# Terminal eutectic in a Pb-10Sn model joint

I want the mass fraction of liquid that is left when a high-lead solder joint, cooling from the fully molten state, reaches the eutectic temperature $T_E$. That liquid freezes as eutectic, so its fraction is also the fraction of low-melting constituent in the solid joint.

## Premises and symbols

All compositions are mass fractions of tin, and all phase fractions are mass fractions of the joint.

- $C_0$ is the tin content of the joint, here 10 %.
- $C_E$ is the tin content of the eutectic liquid. I use an assumed 60 %.
- $k = C_S/C_L$ is the partition coefficient, the tin content of the solid forming at the interface divided by that of the liquid. I use an assumed constant $k =$ 0.3.
- $f$ is the liquid fraction, and $f_E$ is its value on arrival at $T_E$.

The joint is a closed binary system: it exchanges no tin or lead with its pads. The liquid is completely mixed, nothing diffuses in the solid, and the interface is at local equilibrium. The liquidus falls from the lead side to the eutectic point, and the liquid that reaches $C_E$ freezes at $T_E$ without undercooling. I take $0<k<1$ and $0<C_0\le C_E$. With $C_E$ and $k$ assumed, the numbers below belong to this model joint.

The largest tin content that the lead-rich solid can hold at $T_E$ is $kC_E$, which is 18 % here. The joint's 10 % lies below it, so I also want to know whether any eutectic should form at all.

## Wrong attempt: exponent $1-k$

**This attempt is wrong, and so is its answer.** I keep it to locate the slip.

The tin balance of the freezing joint integrates to

$$C_L = C_0\, f^{\,k-1}.$$

I set $C_L = C_E$ at the eutectic temperature:

$$f_E^{\,k-1} = \frac{C_E}{C_0}.$$

Taking reciprocals gives

$$f_E^{\,1-k} = \frac{C_0}{C_E}.$$

Then I move the exponent to the other side:

$$f_E = \left(\frac{C_0}{C_E}\right)^{1-k} \qquad\text{(wrong)}.$$

With the model values this gives a eutectic fraction of 28.5 %.

## The symptom

I count the tin. A liquid fraction $f_E$ of composition $C_E$ carries tin amounting to $C_E f_E$ of the joint's mass. With the wrong fraction that is 17.1 %, whereas the whole joint contains 10 %. The last liquid would hold 1.71 times all the tin there is, before I have counted any tin in the primary solid.

The violation does not hinge on my choice of numbers. The wrong formula gives

$$\frac{C_E f_E}{C_0} = \frac{C_E}{C_0}\left(\frac{C_0}{C_E}\right)^{1-k} = \left(\frac{C_E}{C_0}\right)^{k},$$

which exceeds 1 whenever $C_0<C_E$ and $0<k<1$. Every such alloy would break the tin balance.

Two checks that I might have tried first cannot expose the slip. At $C_0=C_E$ the base is 1, and any exponent gives $f_E=1$. At $k=0$ the exponents $1-k$ and $1/(1-k)$ are both 1. The tin count at a nonzero $k$ does separate them.

## The faulty line

The composition law is sound, and so is the line $f_E^{1-k}=C_0/C_E$. The fault is in the step after it. To free $f_E$ from the power $1-k$, I must raise both sides to the power $1/(1-k)$:

$$\left(f_E^{\,1-k}\right)^{1/(1-k)} = f_E .$$

I carried the exponent across unchanged instead of inverting it.

A sister slip starts from the earlier line, $f_E^{k-1}=C_E/C_0$. Its correct root is $(C_E/C_0)^{1/(k-1)}$. If I turn the ratio over and keep the exponent $1/(k-1)$, I get the reciprocal of the correct fraction. For the model joint that is 12.9, a liquid fraction above 1. The ratio and the sign of the exponent have to be turned over together.

## Mended derivation

I take the joint when its liquid fraction is $f$ and its liquid has composition $C_L$. The liquid's tin, per unit mass of joint, is $fC_L$. When the liquid fraction changes by $df<0$, a solid mass $-df$ forms with composition $kC_L$ and takes tin $-kC_L\,df$ out of the liquid. That solid keeps its composition, because nothing diffuses in it. The liquid's tin therefore changes by

$$d(fC_L) = kC_L\,df .$$

Expanding the left side,

$$f\,dC_L + C_L\,df = kC_L\,df
\quad\Longrightarrow\quad
\frac{dC_L}{C_L} = -(1-k)\,\frac{df}{f}.$$

Freezing starts at $f=1$ with $C_L=C_0$. I integrate from there to the eutectic point, with $k$ constant:

$$\ln\frac{C_E}{C_0} = -(1-k)\ln f_E .$$

Dividing by $-(1-k)$ and exponentiating,

$$\boxed{\,f_E = \left(\frac{C_0}{C_E}\right)^{1/(1-k)}\,}$$

The model joint reaches $T_E$ with 7.73 % of its mass still liquid.

### The tin count again

With the mended formula the share of the joint's tin held by the last liquid is

$$\frac{C_E f_E}{C_0} = \left(\frac{C_0}{C_E}\right)^{k/(1-k)} = f_E^{\,k},$$

which is at most 1, as it must be. Here it is 46.4 %. The primary solid has to hold the rest. With $f_S=1-f$ as the solid fraction, the solid forming at $f_S$ has composition $kC_0(1-f_S)^{k-1}$, and summing it up gives

$$\int_0^{1-f_E} kC_0(1-f_S)^{k-1}\,df_S = C_0\left(1-f_E^{\,k}\right).$$

The two shares add up to $C_0$, so the balance closes. The primary solid runs from $kC_0=$ 3 % tin where it formed first to $kC_E=$ 18 % where it formed last, with a mean of 5.81 %.

### The same result in finite steps

As a check on the integration, I freeze the joint in $N$ steps. Each step solidifies a share $\varepsilon$ of the remaining liquid, at $k$ times the liquid composition at the start of the step. The tin balance of one step is

$$(1-\varepsilon)\,C_L' = C_L - \varepsilon kC_L
\quad\Longrightarrow\quad
C_L' = C_L\,\frac{1-k\varepsilon}{1-\varepsilon}.$$

I choose $\varepsilon$ so that $(1-\varepsilon)^N=f_E$, with $f_E$ from the boxed formula. After $N=$ 10000 steps the liquid contains 60.00 % tin, against the eutectic 60 %.

## Why eutectic forms below the solubility limit

For comparison I let the solid equilibrate fully at every temperature. All the solid then has composition $kC_L$, and the balance reads

$$fC_L + (1-f)kC_L = C_0
\quad\Longrightarrow\quad
f = \frac{C_0/C_L-k}{1-k}.$$

This liquid fraction reaches zero at $C_L=C_0/k$, which is 33.3 % tin in the model joint. That is below $C_E$, so equilibrium freezing ends above $T_E$ and leaves no eutectic liquid. The condition for this is $C_0<kC_E$, the solubility limit from the start of these notes.

Without diffusion in the solid, the liquid fraction at the same liquid composition is

$$f = \left(\frac{C_0}{C_0/k}\right)^{1/(1-k)} = k^{1/(1-k)},$$

for any $C_0$ up to $kC_E$. For the assumed $k$ this is 17.9 %. The early solid contains less tin than $C_0$ and cannot take up more later, so the surplus stays in the liquid and carries it on to $C_E$.

The boxed formula has no threshold in $C_0$. A positive ratio raised to a finite power is positive, so every nonzero tin content leaves some eutectic liquid. Lowering the tin content of the model joint to 1 % still leaves 0.288 %. The fraction vanishes when $C_0$ does.

How much eutectic liquid does a joint of given tin content keep, with and without equilibration of the solid? The plot shows the liquid fraction on arrival at $T_E$ against $C_0$, with $C_E=$ 60 % and $k=$ 0.3 held fixed. Full equilibrium leaves no liquid up to $kC_E=$ 18 % tin, while the curve without diffusion in the solid rises from the origin and stays above the equilibrium curve until the two meet at $C_0=C_E$.

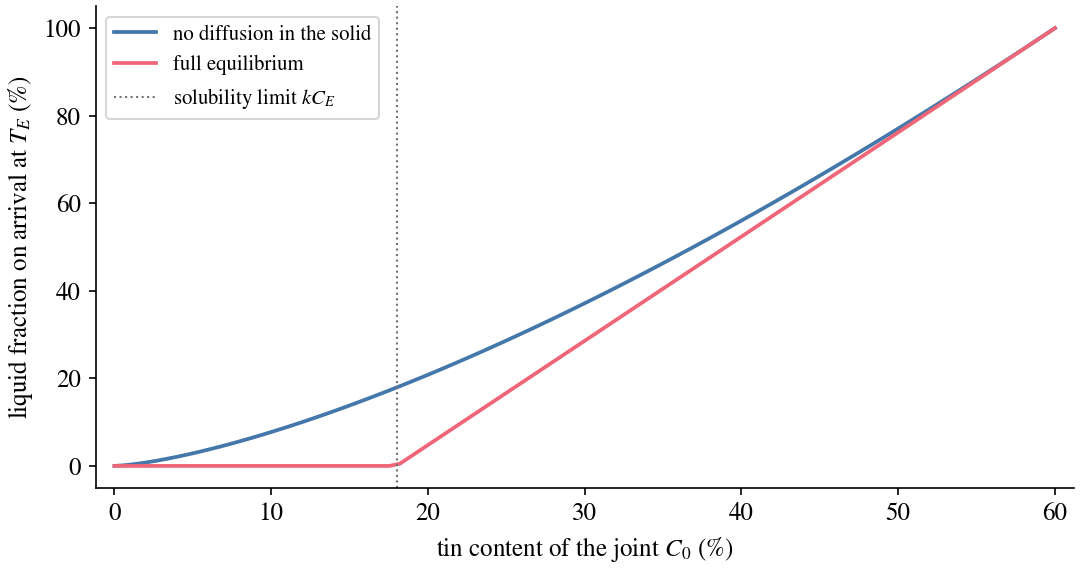

## Size of the error in the high-lead joint

| Exponent on $C_0/C_E$ | Eutectic fraction (%) | Tin in that liquid / tin in joint |
|---|---:|---:|
| $1/(1-k)$, correct | 7.73 | 0.464 |
| $1-k$, wrong | 28.5 | 1.71 |
| $1/(k-1)$, wrong | 1290 | 77.6 |

The slip to $1-k$ overstates the eutectic by 20.8 percentage points, a factor of 3.69. In general that factor is

$$\frac{(C_0/C_E)^{1-k}}{(C_0/C_E)^{1/(1-k)}}
= \left(\frac{C_E}{C_0}\right)^{k(2-k)/(1-k)} .$$

Since $k$ is an assumed parameter, I repeat the comparison with two other assumed values and keep $C_0$ and $C_E$ fixed. The joint stays below the solubility limit $kC_E$ in all three rows.

| $k$ | Correct fraction (%) | Fraction with exponent $1-k$ (%) | Factor |
|---:|---:|---:|---:|
| 0.2 | 10.6 | 23.8 | 2.24 |
| 0.3 | 7.73 | 28.5 | 3.69 |
| 0.4 | 5.05 | 34.1 | 6.76 |

The wrong exponent also reverses the trend. A larger $k$ puts more tin into the solid as it forms and must leave less eutectic. The correct exponent $1/(1-k)$ grows with $k$ and, acting on a ratio below 1, lowers the fraction. The exponent $1-k$ shrinks with $k$ and raises it.

The slip does further damage when I choose a composition. Suppose I allow at most 5 % of eutectic in the joint. Solving the correct formula for the tin content gives

$$C_0 = C_E f_E^{\,1-k},$$

a ceiling of 7.37 % tin. Solving the wrong formula gives $C_E f_E^{1/(1-k)}$, a ceiling of 0.831 %. Every tin content between the two meets the requirement in this model, and the slip would reject it.

The exponent $1-k$ does belong in that inverse formula, where the liquid fraction is known and the composition is sought. For the fraction left at $T_E$, the exponent is $1/(1-k)$.